\section*{Reflection and transmission errors of a monomial absorber}

A quasi-stationary state decays by emitting an outgoing wave, and a calculation in a finite box has to remove that wave before it returns. An imaginary potential does so with two errors: part of the wave is reflected where the potential begins, and part passes through it and comes back from the wall.

Take a particle of mass $m$ and real energy $E>0$, with time dependence $e^{-iEt/\hbar}$, that obeys
\begin{equation}
-\frac{\hbar^2}{2m}\psi''+V\psi=E\psi,\qquad V(x)=-i\eta x^n\quad(0<x<L),
\label{eq:model}
\end{equation}
with $V=0$ for $x<0$. The strength $\eta$ is positive and $n$ is a positive integer. The free wave number, speed and wavelength are $k=\sqrt{2mE}/\hbar$, $v=\hbar k/m$ and $\lambda=2\pi/k$, so that $\hbar vk=2E$. For $x<0$ we write $\psi=e^{ikx}+re^{-ikx}$, which defines the reflection amplitude $r$. The far end is either \emph{open}, with $V=0$ and an outgoing wave for $x>L$, or a \emph{wall}, with $\psi(L)=0$.

\subsection*{Problem 1. One-way transmission}

Show that the potential removes flux. Find the probability $T$ of reaching $x=L$, supposing that the wave moves to the right at the unchanged speed $v$.

\paragraph{Solution.}
The flux is $j=(\hbar/m)\,\mathrm{Im}(\psi^*\psi')$. Differentiating it and inserting $\psi''$ from \eqref{eq:model} gives
\begin{equation}
j'=\frac{2}{\hbar}\,\mathrm{Im}V\,|\psi|^2=-\frac{2\eta x^n}{\hbar}|\psi|^2 ,
\end{equation}
so the flux decreases along the absorber. By the premise $j=v|\psi|^2$, and therefore $j'/j=-2\eta x^n/(\hbar v)$. Integration from $0$ to $L$ yields
\begin{equation}
T=\frac{j(L)}{j(0)}=e^{-A},\qquad A=\frac{2\eta L^{n+1}}{(n+1)\hbar v}.
\label{eq:T}
\end{equation}
We call $A$ the absorption exponent.

\subsection*{Problem 2. The premise of unchanged speed}

Compare $A$ with the exponent of the semiclassical (WKB) wave, and bound the difference.

\paragraph{Solution.}
The local wave number is
\begin{equation}
q(x)=k\sqrt{1+iw(x/L)^n},\qquad w=\frac{\eta L^n}{E}=\frac{(n+1)A}{kL},
\label{eq:q}
\end{equation}
where the root has a positive real part and $w$ is the height of the absorber in units of $E$. The WKB wave is $q^{-1/2}\exp(i\int_0^x q\,dx')$, under the premise $|q'|\ll|q|^2$. Since $|q|\ge k$, we have $|q'|/|q|^2\le nw/(2kL)$, and it suffices that this bound be small. The complex phase across the absorber and the WKB absorption exponent are
\begin{equation}
S=\int_0^L q\,dx,\qquad A_W=2\,\mathrm{Im}\,S .
\label{eq:S}
\end{equation}

Put $y=w(x/L)^n$ and $\sqrt{1+iy}=b+ic$, so that $b^2=1+c^2$ and $c=y/(2b)$. From $b\ge1$ follows $c\le y/2$. This gives $b^2\le1+y^2/4$, and hence $c\ge(y/2)(1-y^2/8)$. Integrating both bounds on $2kc$ over the absorber gives
\begin{equation}
A\left[1-\frac{(n+1)w^2}{8(3n+1)}\right]\le A_W\le A .
\label{eq:bounds}
\end{equation}
Thus $A$ is the leading term of $A_W$ for small $w$, and it overstates the absorption. For $w\le1$ and any $n\ge1$ the two exponents differ by at most $A/16$.

\subsection*{Problem 3. Reflection in the Born approximation}

Find $r$ to first order in $\eta$ for the open end, and identify where each contribution arises.

\paragraph{Solution.}
The outgoing Green function of $d^2/dx^2+k^2$ is $e^{ik|x-x'|}/(2ik)$, which turns \eqref{eq:model} into
\begin{equation}
\psi(x)=e^{ikx}+\frac{m}{i\hbar^2k}\int_0^L e^{ik|x-x'|}\,V(x')\,\psi(x')\,dx' .
\end{equation}
Each iteration multiplies the bound on the next correction by $(m/\hbar^2k)\int_0^L|V|\,dx=A/2$, so we suppose $A\ll1$ and replace $\psi$ under the integral by $e^{ikx'}$. For $x<0$ the coefficient of $e^{-ikx}$ is then
\begin{equation}
r_B=-\frac{m\eta}{\hbar^2k}\int_0^L x^ne^{2ikx}\,dx .
\end{equation}
Repeated integration by parts gives
\begin{equation}
r_B=r_0\left[1-e^{2ikL}\sum_{l=0}^{n}\frac{(-2ikL)^l}{l!}\right],\qquad
r_0=-\frac{m\eta}{\hbar^2k}\,\frac{n!}{(-2ik)^{n+1}} .
\label{eq:born}
\end{equation}
The term $r_0$ comes from the lower limit, where the $n$th derivative of $V$ jumps. This \emph{entrance reflection} is independent of $L$ and has the modulus
\begin{equation}
|r_0|=\frac{m\eta}{\hbar^2k}\,\frac{n!}{(2k)^{n+1}}=\frac{n!}{2^{n+2}}\,\frac{\eta}{Ek^n}.
\label{eq:r0}
\end{equation}

The remaining terms come from the upper limit and carry the round-trip phase $e^{2ikL}$. For $2kL\gg n$ the term $l=n$ dominates the sum and contributes $(iw/4)e^{2ikL}$. Its coefficient is the first-order value of $(q-k)/(q+k)$ at $x=L$, the reflection amplitude of the step where the potential is cut off. In this regime the far end reflects more than the entrance, so $r_0$ describes the whole reflection only after the far-end contribution has been damped.

\subsection*{Problem 4. A strong absorber in front of a wall}

Estimate $r$ when the far end is a wall and $A$ is no longer small.

\paragraph{Solution.}
We use a two-path model with three premises. First, the absorber is weak over the first reduced wavelength $1/k$, that is $\eta/(Ek^n)\ll1$, and the entrance term keeps its Born value. Second, the wave travels to the wall and back as a WKB wave. Third, repeated reflections between entrance and wall are dropped.

On the second path the free phase factor $e^{2ikL}$ becomes $e^{2iS}$, and the prefactors $q^{-1/2}$ cancel over the round trip. The wall reflects with amplitude $-1$, which replaces the step amplitude $iw/4$. Adding the two paths gives
\begin{equation}
r\approx r_0-e^{2iS},\qquad |r_0-e^{2iS}|\le|r_0|+e^{-A_W}.
\label{eq:two}
\end{equation}
With $A_W\approx A$ from Problem 2, the wall returns an \emph{amplitude} equal to the one-way \emph{probability} $T$, because each of the two passages multiplies the amplitude by $\sqrt T$. The two errors to be compared are therefore $|r_0|$, which grows with $\eta$, and $T$, which falls with $\eta$.

\subsection*{Problem 5. The window and the minimum length}

For a tolerance $0<\epsilon\ll1$, require $|r_0|\le\epsilon$ and $T\le\epsilon$. Find the allowed strengths and the shortest absorber.

\paragraph{Solution.}
The condition on $T$ is $A\ge\ln(1/\epsilon)$, which bounds $\eta$ from below through \eqref{eq:T}. The condition on $|r_0|$ bounds it from above through \eqref{eq:r0}:
\begin{equation}
\eta_-=\frac{(n+1)\hbar v\ln(1/\epsilon)}{2L^{n+1}}\;\le\;\eta\;\le\;\eta_+=\frac{\epsilon\,\hbar v\,(2k)^{n+1}}{n!}.
\label{eq:window}
\end{equation}
Lengthening the absorber lowers $\eta_-$ and leaves $\eta_+$ unchanged. The window opens when $\eta_-=\eta_+$. With $2kL=4\pi L/\lambda$, this gives
\begin{equation}
\frac{L}{\lambda}\ge\frac{L_{\min}}{\lambda}=\frac{1}{4\pi}\left[\frac{(n+1)!\,\ln(1/\epsilon)}{2\epsilon}\right]^{1/(n+1)} .
\label{eq:Lmin}
\end{equation}
Measured in wavelengths, the minimum length depends on $n$ and $\epsilon$ but not on mass or energy.

The lower edge $\eta_-$ rests on $A_W\approx A$. To keep this premise under control we also impose $w\le1$, that is $\eta\le E/L^n$. By \eqref{eq:bounds}, the amplitude from the wall is then at most $\epsilon^{15/16}$ at $\eta=\eta_-$. The added condition is compatible with $\eta\ge\eta_-$ if
\begin{equation}
\frac{L}{\lambda}\ge\frac{L_w}{\lambda}=\frac{(n+1)\ln(1/\epsilon)}{2\pi}.
\label{eq:Lw}
\end{equation}
A design that meets all three conditions needs a length of at least the larger of $L_{\min}$ and $L_w$.

\subsection*{Problem 6. A closed-form check for the quadratic absorber}

Solve \eqref{eq:model} for $n=2$ with a wall, without the Born or WKB approximation.

\paragraph{Solution.}
With $s=x/L$, $K=kL$ and $a=K\sqrt w\,e^{-i\pi/4}$, the equation becomes
\begin{equation}
\frac{d^2\psi}{ds^2}+(K^2-a^2s^2)\,\psi=0 .
\end{equation}
The substitution $\psi=e^{-z/2}\chi(z)$ with $z=as^2$ gives Kummer's equation $z\chi''+(\frac12-z)\chi'-p\chi=0$, where $p=\frac14-K^2/(4a)$. In terms of the confluent hypergeometric function $M={}_1F_1$, two solutions are
\begin{equation}
f_1=e^{-as^2/2}M\!\left(p,\tfrac12,as^2\right),\qquad
f_2=s\,e^{-as^2/2}M\!\left(p+\tfrac12,\tfrac32,as^2\right).
\end{equation}
At $s=0$, $f_1$ has value 1 and slope 0, while $f_2$ has value 0 and slope 1. Matching to the free wave gives $\psi=(1+r)f_1+iK(1-r)f_2$, and the wall at $s=1$ fixes
\begin{equation}
r=-\frac{f_1(1)+iKf_2(1)}{f_1(1)-iKf_2(1)} .
\label{eq:closed}
\end{equation}

\subsection*{Problem 7. An electron leaving $\mathrm{N}_2^-$}

A temporary $\mathrm{N}_2^-$ ion in a nitrogen process plasma releases an electron with a kinetic energy of $2$~eV. Design an absorber with $\epsilon=0.001$ for this electron, choosing among $n=1$ to $4$, and check the design.

Use a model in which the energy is real and the molecular and centrifugal potentials are zero outside a sphere around the molecule. The absorber starts outside that sphere, and $x$ is the radial distance from its start. The radial wave function multiplied by the radius then obeys \eqref{eq:model}, with $m$ the electron mass. The results below belong to this model.

\paragraph{Solution.}
The electron has $k=7.25\ \mathrm{nm^{-1}}$, $\lambda=0.867$~nm and $\hbar v=0.552$~eV\,nm. Equations \eqref{eq:Lmin} and \eqref{eq:Lw} give the lengths below. The last column is the height $w=L_w/L_{\min}$ of the absorber with $L=L_{\min}$ and $\eta=\eta_-=\eta_+$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n$ & $L_{\min}/\lambda$ & $L_{\min}$ (nm) & $L_w$ (nm) & $w$ at $L_{\min}$\\
\hline
1 & $6.61$ & $5.74$ & $1.91$ & $0.332$\\
2 & $2.19$ & $1.90$ & $2.86$ & $1.51$\\
3 & $1.35$ & $1.17$ & $3.81$ & $3.26$\\
4 & $1.06$ & $0.917$ & $4.77$ & $5.20$\\
\hline
\end{tabular}
\end{center}

For $n=2$, $3$ and $4$ the height at $L_{\min}$ exceeds 1, so $L_w$ sets the length. For $n=2$ at $L_{\min}$, for example, \eqref{eq:S} gives a wall amplitude $e^{-A_W}=0.0017$, above the tolerance. The larger of the two lengths is smallest for $n=2$, where it is $2.86$~nm.

We therefore take $n=2$ and an assumed length $L=4$~nm, or $4.61$ wavelengths. The window \eqref{eq:window} is
\begin{equation}
0.0894\ \mathrm{eV\,nm^{-2}}\le\eta\le 0.840\ \mathrm{eV\,nm^{-2}},
\end{equation}
and $w\le1$ selects the part up to $0.125\ \mathrm{eV\,nm^{-2}}$. For four assumed strengths, the next table compares the two-path estimate \eqref{eq:two}, with $S$ integrated numerically, with the closed form \eqref{eq:closed}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$\eta$ ($\mathrm{eV\,nm^{-2}}$) & $w$ & $A$ & $A_W$ & $|r_0|$ & $|r|$, two paths & $|r|$, closed form\\
\hline
$0.03$ & $0.240$ & $2.32$ & $2.31$ & $3.57 \times 10^{-5}$ & $0.0991$ & $0.0995$\\
$0.1$ & $0.800$ & $7.73$ & $7.50$ & $1.19 \times 10^{-4}$ & $4.67 \times 10^{-4}$ & $4.69 \times 10^{-4}$\\
$0.8$ & $6.40$ & $61.8$ & $40.9$ & $9.52 \times 10^{-4}$ & $9.52 \times 10^{-4}$ & $9.49 \times 10^{-4}$\\
$3$ & $24$ & $232$ & $92.0$ & $0.00357$ & $0.00357$ & $0.00219$\\
\hline
\end{tabular}
\end{center}

The last two columns agree within 3 per cent in the first three rows. In the fourth row the two-path estimate is $1.6$ times the closed-form value. There $nw/(2kL)=0.83$ is not small, so the sufficient condition of Problem 2 for the WKB wave is not met.

The first strength lies below the window and fails through the wave returned by the wall. The fourth lies above it and gives $|r|>\epsilon$, although its wall amplitude $e^{-A_W}$ is far below the tolerance. The second and third lie inside, and both give $|r|<\epsilon$, although the third has $w>1$ and an exponent $A_W$ well below $A$.

The two-path estimate and the closed form for $|r|$ are compared in the figure as functions of $\eta$, together with the entrance term $|r_0|$, for $n=2$, $L=4$ nm and $E=2$ eV. As $\eta$ grows, $|r|$ first falls steeply because the wave from the wall is damped, then passes a minimum and rises along $|r_0|$, so that it crosses the tolerance $\epsilon=0.001$ close to the edges $\eta_-$ and $\eta_+$ of the window. The estimate follows the closed form below and inside the window and departs from it at larger strengths.

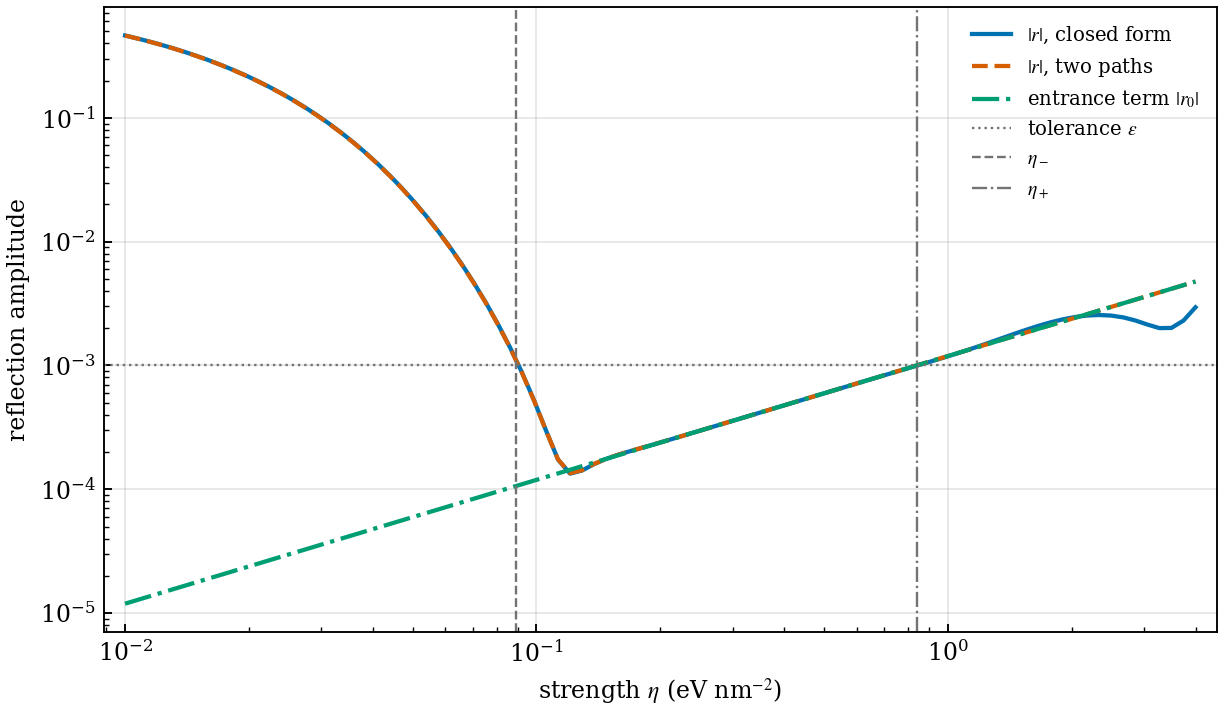

The second strength meets all three conditions. Its WKB parameter is $nw/(2kL)=0.028$ and its entrance parameter is $\eta/(Ek^2)=9.5 \times 10^{-4}$, both small as Problems 2 and 4 require. A quadratic absorber with $L=4$~nm and $\eta=0.1\ \mathrm{eV\,nm^{-2}}$ thus has the errors $|r_0|=1.19 \times 10^{-4}$ and $T=4.40 \times 10^{-4}$, and by \eqref{eq:closed} it returns the fraction $|r|^2=2.2 \times 10^{-7}$ of the outgoing electron flux to the molecule.